# Surface charge of p-type 4H-SiC: which way does it move?

**Question.** A uniformly p-doped half-space, modelled on 4H-SiC at 500 K, is held at a fixed surface potential in accumulation, depletion or inversion. One thing is changed at a time: (a) the permittivity is raised, (b) the acceptor density is doubled, (c) the band gap is widened, (d) the temperature is raised. Predict the sign and size of the change in the surface charge, then calculate it. What happens in inversion if the gate voltage is held instead?

## The charge at a given surface potential

**Student:** Before I predict anything, which charge is meant, and with which signs?

**Lecturer:** The semiconductor fills $x>0$ and is in equilibrium. It has permittivity $\varepsilon_s$ and a uniform density $N_A$ of acceptors, assumed fully ionised. Electrons and holes obey Boltzmann statistics in the local potential $\psi(x)$, which vanishes together with its slope deep in the bulk. The surface potential $\psi_s=\psi(0)$ is positive when the bands bend down. With $q$ the positive elementary charge, write $y=q\psi/kT$ and $u=q\psi_s/kT$. The surface charge $Q_s$ is the whole charge in the semiconductor per unit area, the integral over $x$ of

$$\rho=q\left[p_0\,(e^{-y}-1)-n_0\,(e^{y}-1)\right].$$

The bulk densities satisfy $p_0-n_0=N_A$ and $p_0n_0=n_i^2$, where $n_i$ is the intrinsic density.

**Student:** Poisson's equation is then nonlinear. How do I get the charge without solving for the profile?

**Lecturer:** Multiply $\varepsilon_s\psi''=-\rho$ by $\psi'$ and integrate from the bulk:

$$\frac{\varepsilon_s}{2}\,\psi'^2=-\int_0^{\psi}\rho\,d\psi=kT\left[p_0A(y)+n_0B(y)\right],\tag{1}$$

$$A(y)=e^{-y}+y-1,\qquad B(y)=e^{y}-y-1.$$

Both $A$ and $B$ are positive for $y\neq0$, so the potential decays monotonically and $\psi'$ has the sign opposite to $\psi$. Gauss's law gives $Q_s=\varepsilon_s\psi'(0)$. For $n_i\ll N_A$ we set $p_0=N_A$ and $n_0=n_i^2/N_A$, with a relative error $n_0/N_A$ that is below $(n_i/N_A)^2$. In terms of the Debye length $L_D=\sqrt{\varepsilon_skT/(q^2N_A)}$,

$$Q_s=-\operatorname{sgn}(u)\,\sqrt2\,\frac{\varepsilon_skT}{qL_D}\sqrt{(e^{-u}+u-1)+\left(\frac{n_i}{N_A}\right)^2(e^{u}-u-1)}.\tag{2}$$

**Student:** The doping appears twice there, and the temperature hides in four places. How can I read a response from that?

**Lecturer:** Square it and substitute $L_D$:

$$Q_s^2=2\varepsilon_skT\left[N_A\,A(u)+\frac{n_i^2}{N_A}\,B(u)\right].\tag{3}$$

Call $w$ the share of the second, electron term in this bracket, so that the first term has the share $1-w$. Keeping the leading part in each regime gives three limits:

- Accumulation, $u\ll-1$: $Q_s^2\approx2\varepsilon_skT\,p_s$, with the surface hole density $p_s=N_Ae^{-u}$.
- Depletion, $u\gg1$ and $w\ll1$: $Q_s^2\approx2\varepsilon_sN_A(q\psi_s-kT)$.
- Inversion, $w$ near 1: $Q_s^2\approx2\varepsilon_skT\,n_s$, with the surface electron density $n_s=(n_i^2/N_A)\,e^{u}$.

We predict from these limits and calculate from (2).

## The starting point

**Student:** Which of the numbers belong to silicon carbide?

**Lecturer:** The gap, $E_g=$ 3.26 eV, is a compiled value for 4H-SiC (Deguchi 2016, temperature not stated), and I assume that it does not vary with temperature. The rest are assumed parameters: a relative permittivity of 10, an acceptor density of 10¹⁵ cm⁻³, and effective densities of states $N_C=N_V=$ 4 × 10¹⁹ cm⁻³ at 500 K, each proportional to $T^{3/2}$. The results are therefore those of this model. With

$$n_i^2=N_CN_V\,e^{-E_g/kT}$$

we have $n_i=$ 1490 cm⁻³ and $(n_i/N_A)^2=$ 2.2 × 10⁻²⁴. The scales are $kT/q=$ 43.1 mV and $L_D=$ 154 nm. Take three working points:

| Regime | $\psi_s$ (V) | $u$ | $Q_s/q$ (cm⁻²) | $w$ |
|---|---|---|---|---|
| Accumulation | −0.30 | −6.96 | 7.07 × 10¹¹ | 1.3 × 10⁻²⁶ |
| Depletion | 1.50 | 34.8 | −1.27 × 10¹¹ | 8.6 × 10⁻¹¹ |
| Inversion | 2.65 | 61.5 | −7.55 × 10¹¹ | 0.949 |

For each change, let $R$ be the new $|Q_s|$ divided by the old one at the same $\psi_s$.

## (a) A larger permittivity

**Student:** Raise the relative permittivity to an assumed 12. The Debye length grows, and it stands in the denominator of (2). Does the charge fall?

**Lecturer:** It rises, because $\varepsilon_s$ also stands in the numerator. The bracket of (3) contains no permittivity, so $|Q_s|\propto\sqrt{\varepsilon_s}$ and $R=$ 1.10 in all three regimes. The densities at each value of the potential are unchanged, and the whole profile is stretched in proportion to $L_D$.

## (b) Twice the acceptors

**Student:** More acceptors give more charge to uncover. Why isn't the answer $\sqrt2$ everywhere?

**Lecturer:** In accumulation $p_s$ doubles, and in depletion $Q_s^2$ is proportional to $N_A$, so both limits give your $\sqrt2$. But doubling $p_0$ halves $n_0$. The same band bending then produces half the surface electron density, and the inversion limit gives $1/\sqrt2$. In (3) the first term doubles and the second halves, so

$$R=\sqrt{2(1-w)+\frac w2},\qquad \frac{\partial\ln|Q_s|}{\partial\ln N_A}=\frac12-w.$$

A doubling lowers the charge when $w>2/3$, and an infinitesimal increase lowers it when $w>1/2$.

**Student:** Shouldn't the sign turn where the surface inverts, at $n_s=N_A$?

**Lecturer:** That point is $u=2\ln(N_A/n_i)$, or $\psi_s=$ 2.35 V. Under the root in (2) the electron term is then close to 1, while the first term is close to $u-1$. Hence $w\approx1/u=$ 0.018, and the response is still positive. The terms become equal when $n_s/N_A\approx u-1$, which takes a further band bending of $(kT/q)\ln(u-1)$. Solving $w=1/2$ puts the turning point at 2.52 V, higher by 175 mV.

## (c) A wider gap

**Student:** Widen the gap by $\Delta E_g=$ 50 meV. That is 1.5 percent of it. Can so little matter?

**Lecturer:** The gap enters through $n_i^2$, so compare the change with $kT$. The electron term is multiplied by $e^{-\Delta E_g/kT}=$ 0.313 and the first term stays as it was:

$$R=\sqrt{1-w+w\,e^{-\Delta E_g/kT}}.$$

This lies between $1-w$ and 1. In accumulation and depletion the fractional loss of charge is therefore smaller than the tabulated $w$. In inversion we predict a fall to $R\approx e^{-\Delta E_g/2kT}=$ 0.560.

## (d) A higher temperature

**Student:** Heat it to 525 K. That raises $n_i$, and the prefactor of (3) contains $kT$. Surely the charge now grows everywhere?

**Lecturer:** At fixed $\psi_s$, heating also shrinks $|u|$. Put $\theta=T_{\text{new}}/T=$ 1.05, and let $u$ keep its original value in the following formulas. In accumulation $Q_s^2\propto Te^{|u|}$, whose logarithmic derivative with respect to $T$ is $1-|u|$. That is negative at our working point, so the charge falls:

$$R\approx\sqrt\theta\,\exp\left[-\frac{|u|}{2}\left(1-\frac1\theta\right)\right].$$

At our depletion point, where $w$ is only 8.6 × 10⁻¹¹, the temperature enters through $q\psi_s-kT$, so the charge falls there too:

$$R\approx\sqrt{\frac{u-\theta}{u-1}}.$$

This loss is 0.074 percent.

**Student:** Inversion has the same kind of Boltzmann factor as accumulation. Why would it behave differently?

**Lecturer:** The bulk hole density is pinned by the acceptors, whereas the bulk electron density grows with $n_i^2$. Combine the two exponentials in $n_s$:

$$n_s=\frac{N_CN_V}{N_A}\,e^{-g},\qquad g=\frac{E_g-q\psi_s}{kT}.$$

Here $g=$ 14.2. It is positive, so heating increases $e^{-g}$. The product $N_CN_V$ supplies three powers of $T$ and the prefactor of (3) a fourth, so $Q_s^2\propto T^4e^{-g}$ and the charge rises:

$$R\approx\theta^2\exp\left[\frac g2\left(1-\frac1\theta\right)\right].$$

## Predictions against calculation

**Student:** You dropped terms in most of those predictions. What does the full formula say?

**Lecturer:** Each cell gives the predicted $R$ first and the value from (2) second.

| Change | Accumulation | Depletion | Inversion |
|---|---|---|---|
| (a) Permittivity | 1.0954 / 1.0954 | 1.0954 / 1.0954 | 1.0954 / 1.0954 |
| (b) Acceptors | 1.4142 / 1.4142 | 1.4142 / 1.4142 | 0.7071 / 0.7588 |
| (c) Gap | 1 / 1.0000 | 1 / 1.0000 | 0.5598 / 0.5900 |
| (d) Temperature | 0.8682 / 0.8671 | 0.9993 / 0.9993 | 1.5444 / 1.5216 |

Every predicted rise or fall is confirmed. The ratios agree within one percent in accumulation and depletion, and within a tenth in inversion. There the limit overstates the effects of (b), (c) and (d), because it omits the share $1-w=$ 0.051. That part of $Q_s^2$ grows in (b), stays fixed in (c) and shrinks in (d).

The plot below shows $R$ from (2) against $\psi_s$, from accumulation to inversion, for each of the four changes with the other parameters at their starting values. The permittivity gives the same ratio throughout, and the other three curves have barely left their depletion values when the surface inverts at 2.35 V. They swing over around 2.52 V, where $w=1/2$: beyond that the doping curve drops through 1, the wider gap removes a large part of the charge, and heating raises it strongly.

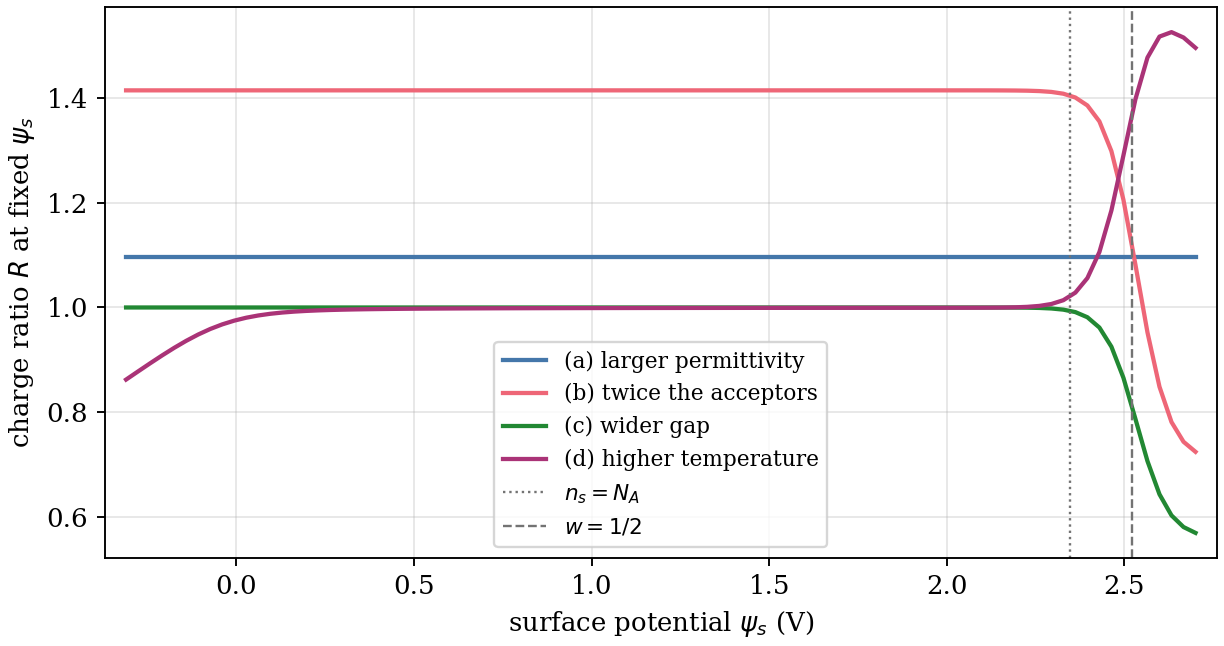

**Student:** Doubling $p_s$ and raising $n_s$ push the Fermi level towards a band edge. Is it still inside the gap?

**Lecturer:** The largest value of $p_s/N_V$ or $n_s/N_C$ among these cases is 0.060. Its logarithm places the Fermi level at least 2.8 $kT$ inside the gap at the surface.

## Holding the gate voltage

**Student:** A voltage source fixes the gate voltage $V_G$, and that leaves $\psi_s$ free to move. Do the large responses in inversion survive?

**Lecturer:** Add an ideal oxide with no charge in it or at its interface, an assumed relative permittivity of 9 and an assumed thickness of 50 nm. Its capacitance per area, permittivity over thickness, is $C_{ox}=$ 0.159 µF/cm². The metal gate carries $-Q_s$, so the voltage measured from the flat-band value $V_{FB}$ is

$$V\equiv V_G-V_{FB}=\psi_s-\frac{Q_s}{C_{ox}}.\tag{4}$$

Our inversion point corresponds to $V=$ 3.41 V. Differentiating (1) at the surface gives the semiconductor capacitance

$$C_s=-\frac{\partial Q_s}{\partial\psi_s}=\frac{\varepsilon_s\,\rho(0)}{Q_s},$$

which is positive because $\rho(0)$ and $Q_s$ have the same sign. To first order, a change of parameter gives $\delta Q_s=\delta Q_s|_{\psi_s}-C_s\,\delta\psi_s$, and (4) gives $\delta\psi_s=\delta V+\delta Q_s/C_{ox}$. Eliminating $\delta\psi_s$,

$$\delta Q_s=\frac{\delta Q_s|_{\psi_s}-C_s\,\delta V}{D},\qquad D=1+\frac{C_s}{C_{ox}}.$$

At fixed $V$ the response keeps its sign and is divided by $D$. In inversion $C_s=$ 1.33 µF/cm² and $D=$ 9.37. Dividing $\ln R$ by $D$ predicts a charge ratio $R^{1/D}$, which is 1.046 for the heating and 0.971 for the doubled doping. Solving (2) and (4) together gives 1.046 and 0.968.

**Student:** You held $V_G-V_{FB}$, though. Doesn't the doping move $V_{FB}$ as well?

**Lecturer:** It does, and that reverses the sign. Keep the gate work function $\Phi_m$ and the electron affinity $\chi$ fixed, both as energies. The bulk Fermi level lies $kT\ln(N_V/N_A)$ above the valence band edge, so the difference of work functions is

$$qV_{FB}=\Phi_m-\chi-E_g+kT\ln\frac{N_V}{N_A}.$$

Doubling $N_A$ at fixed $V_G$ therefore raises $V$ by $(kT/q)\ln2=$ 29.9 mV. First let $\psi_s$ take up that whole rise. Then $e^u$ doubles and restores $n_s$ to its old value, while the first term of (3) stays roughly doubled. The charge ratio would be about $\sqrt{2(1-w)+w}=\sqrt{2-w}$, which exceeds 1. The oxide divides its logarithm by $D$, so we predict $(2-w)^{1/(2D)}=$ 1.0026. Solving (2) and (4) gives 1.0028.

At this inversion point, doubling the acceptor density thus multiplies $|Q_s|$ by 0.759 at fixed $\psi_s$, by 0.968 at fixed $V_G-V_{FB}$, and by 1.003 at fixed $V_G$.